## Order effect in combined spike and flash activation

### Model and order difference

Let $a$ be the electrically active fraction of an implanted dopant. During an anneal step it is taken to obey

$$\frac{da}{dt}=k(t)\,(a_*-a). \tag{1}$$

The premises are these. The rate $k(t)\ge 0$ is prescribed for each step and does not depend on $a$ or on the order of the steps. The target $a_*$ is constant within a step, equal to $a_S$ in the spike and $a_F$ in the flash. Equation (1) holds on both sides of the target, and $a$ does not change between steps. The integrated rates, both taken positive, are

$$s=\int_{\text{spike}}k\,dt,\qquad f=\int_{\text{flash}}k\,dt .$$

With $x=\int k\,dt$ as the variable, Eq. (1) becomes $da/dx=a_*-a$. A step therefore maps

$$a\;\mapsto\;a\,e^{-x}+a_*\,g(x),\qquad g(x)=1-e^{-x},$$

where $g$ is the fraction of the distance to the target that the step covers. Starting from $a_0$, spike-then-flash (SF) and flash-then-spike (FS) give

$$a_{SF}=a_0e^{-s-f}+a_S\,g(s)\,e^{-f}+a_F\,g(f),$$

$$a_{FS}=a_0e^{-s-f}+a_F\,g(f)\,e^{-s}+a_S\,g(s).$$

The terms in $a_0$ cancel on subtraction. With $\delta=a_F-a_S$,

$$\Delta\equiv a_{SF}-a_{FS}=\delta\,G,\qquad G=(1-e^{-s})(1-e^{-f}). \tag{2}$$

Since $0<G<1$, the sequence that ends with the higher target gives the higher activation, by an amount smaller than $|\delta|$ and independent of $a_0$.

### Dimensional analysis

The rate has the dimension of inverse time and the fractions are dimensionless. The change of variable to $x$ removes time from Eq. (1), so pulses of different shape and duration are equivalent if their targets and integrated rates agree. Five dimensionless numbers remain: $a_0$, $a_S$, $a_F$, $s$ and $f$. Equation (2) reduces them to an amplitude $\delta$ and a function $G$ that is symmetric in $s$ and $f$.

To attach temperatures to these numbers, take isothermal pulses of durations $t_S$, $t_F$ at temperatures $T_S$, $T_F$, with a common Arrhenius rate $k=k_0e^{-E/k_BT}$. Here $E$ is the activation energy, $k_0$ a constant prefactor and $k_B$ the Boltzmann constant. Then

$$\frac{f}{s}=\frac{t_F}{t_S}\exp\left[\frac{E}{k_B}\left(\frac1{T_S}-\frac1{T_F}\right)\right]. \tag{3}$$

A hotter flash is the weaker step, $f<s$, as long as the ratio of durations outweighs the exponential factor.

### The four limiting regimes

For a weak step the exponential series gives

$$g(x)=x\left(1-\frac x2+\frac{x^2}{6}+O(x^3)\right),\qquad x\ll1 .$$

For a strong step the leading term is $1$ and the correction is $-e^{-x}$. Multiplying one such form for each step gives the table below, in which the omitted relative terms are of second order in the listed corrections.

| Spike | Flash | $G$ with leading corrections |
|---|---|---|
| $s\ll1$ | $f\ll1$ | $sf\,(1-s/2-f/2)$ |
| $s\gg1$ | $f\ll1$ | $f\,(1-f/2-e^{-s})$ |
| $s\ll1$ | $f\gg1$ | $s\,(1-s/2-e^{-f})$ |
| $s\gg1$ | $f\gg1$ | $1-e^{-s}-e^{-f}$ |

Two weak steps commute to first order: their changes of $a$ add, and the order first matters in the product $sf$. After two strong steps the activation approaches the target of the last one, so $\Delta\to\delta$. In the mixed regimes the weaker step sets the size of the effect.

For a weak flash and a strong spike, the next order is

$$G\simeq f\left(1-\frac f2-e^{-s}+\frac{f^2}{6}+\frac f2\,e^{-s}\right). \tag{4}$$

### Crossovers

**Weak to strong.** The asymptotes $x$ and $1$ both lie above $g$ and cross at $x=1$. The relative excess $x/g-1$ increases with $x$, because $g$ is concave and $g(0)=0$, whereas $1/g-1$ decreases. The estimate $g\approx\min(x,1)$ is therefore worst at $x=1$, where it is too high by $1/(e-1)$, or 58.2 %. The lines $s=1$ and $f=1$ separate the four regimes.

A tolerance $\varepsilon$ on the relative excess gives this crossover a width. Taking the reciprocal of the weak-step series gives $x/g=1+x/2+x^2/12+\dots$, so the weak form meets the tolerance below $x_-$ and the strong form above $x_+$, where

$$x_-=2\varepsilon-\tfrac23\varepsilon^2+O(\varepsilon^3),\qquad x_+=\ln(1+1/\varepsilon).$$

For $\varepsilon$ = 0.1, the numerical root of $x/g=1+\varepsilon$ is $x_-$ = 0.194, and $x_+$ = 2.40.

**Scaling exponent.** The local power with which $G$ depends on either integrated rate is

$$\eta(x)=\frac{d\ln g}{d\ln x}=\frac{x}{e^x-1}.$$

It falls from $1-x/2+\dots$ at small $x$ to $xe^{-x}(1+e^{-x}+\dots)$ at large $x$, passing through $1/2$ at $x$ = 1.26. For the isothermal flash at fixed duration, the chain rule gives

$$\frac{\partial\ln G}{\partial\ln T_F}=\frac{E}{k_BT_F}\,\eta(f). \tag{5}$$

**Which correction dominates.** The two first-order corrections in Eq. (4) are equal at

$$s_c=\ln(2/f).$$

For $s<s_c$ the incomplete equilibration of the spike is the larger correction to $G\approx f$. For $s>s_c$ the incipient saturation of the flash is the larger one.

**Order against initial state.** In either sequence, a change of $a_0$ by $\delta$ shifts the final activation by $\delta\,e^{-s-f}$. Since $G-e^{-s-f}=1-e^{-s}-e^{-f}$, reversing the order has the larger effect when $s$ exceeds

$$s_m=-\ln g(f)=\ln(1/f)+f/2+O(f^2).$$

**Benefit of the flash.** Suppose $a_0<a_S<a_F$, and let $a_1=a_0e^{-s}+a_Sg(s)$ be the result of the spike alone. Adding the flash before or after the spike gains

$$\Gamma_{\text{before}}=a_{FS}-a_1=(a_F-a_0)\,g(f)\,e^{-s},\qquad \Gamma_{\text{after}}=\Gamma_{\text{before}}+\Delta .$$

The spike thus attenuates the gain of an earlier flash by $e^{-s}$. The ratio

$$\frac{\Gamma_{\text{after}}}{\Gamma_{\text{before}}}=1+\frac{\delta}{a_F-a_0}\,(e^s-1)$$

is independent of $f$ and reaches 2 at $s_g=\ln[1+(a_F-a_0)/\delta]$.

### A weak flash and a nearly equilibrating spike

Take $s$ = 3 and $f$ = 0.1. Then $s>x_+$ and $f<x_-$, so each step meets the tolerance of its limiting form. The covered fractions are $g(s)$ = 0.9502 and $g(f)$ = 0.09516, and Eq. (2) gives $G$ = 0.09042. The successive orders of Eq. (4) compare as follows.

| Approximation | Value | Relative error (%) |
|---|---|---|
| leading term $f$ | 0.1000 | 10.6 |
| with first-order corrections | 0.09002 | −0.45 |
| with second-order corrections | 0.09044 | 0.013 |

The setting lies close to $s_c$ = 2.996. The corrections $f/2$ = 0.0500 and $e^{-s}$ = 0.0498 are nearly equal, so keeping one of them removes about half of the leading error. The spike also exceeds $s_m$ = 2.35: the order weight $G$ is larger than the initial-state weight $e^{-s-f}$ = 0.0450.

The order weight $G$ is compared with its limiting forms $sf$ and $f$ and with the initial-state weight $e^{-s-f}$, as functions of $s$ at fixed $f$ = 0.1. It follows $sf$ for a weak spike and levels off just below $f$ for a strong one, lying furthest below the smaller of the two forms at $s=1$, where they cross. The initial-state weight falls with $s$ and crosses $G$ at $s_m$ = 2.35, beyond which reversing the order matters more than changing $a_0$ by $\delta$.

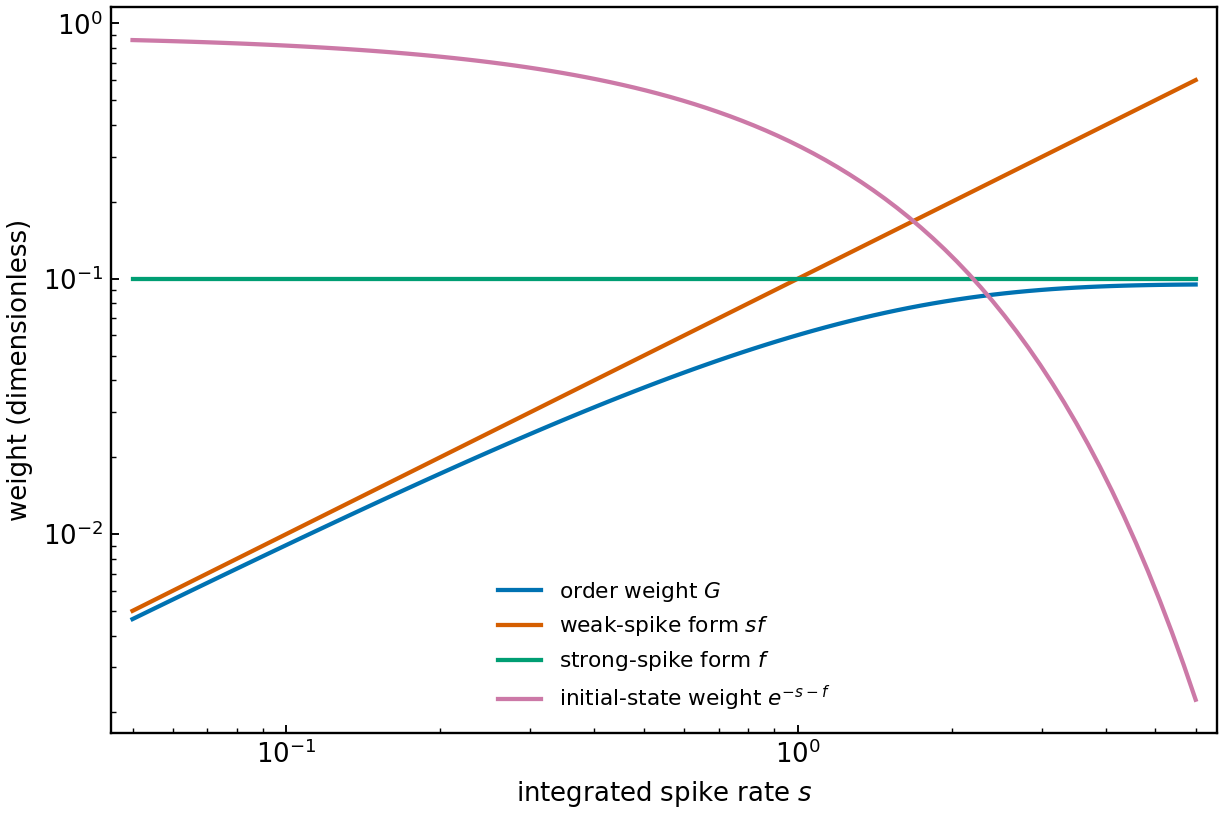

The scaling exponents are $\eta(f)$ = 0.951 and $\eta(s)$ = 0.157. Doubling $f$ multiplies $G$ by $1+e^{-f}$ = 1.90, whereas prolonging the spike without limit raises it by 5.24 %.

For a model dopant, assume $a_0$ = 0.1, $a_S$ = 0.5 and $a_F$ = 0.8. The spike alone gives $a_1$ = 0.4801. The two sequences give $a_{SF}$ = 0.5105 and $a_{FS}$ = 0.4834, a difference of 2.71 percentage points. The spike lies beyond $s_g$ = 1.20, and the flash gains 9.18 times as much when it comes last.

Finally, assume for this model $E$ = 4 eV, $T_S$ = 1300 K, $t_S$ = 1 s and $t_F$ = 1 ms. Equation (3) then requires $T_F$ = 1442 K, and the logarithmic sensitivity in Eq. (5) is 30.6. The flash reaches the crossover $f=1$ if it is lengthened to $t_F/f$ = 10 ms at the same temperature. At the original duration it reaches the crossover at the temperature $T_\times$ given by

$$\frac1{T_\times}=\frac1{T_F}+\frac{k_B}{E}\ln f,$$

which is 1553 K.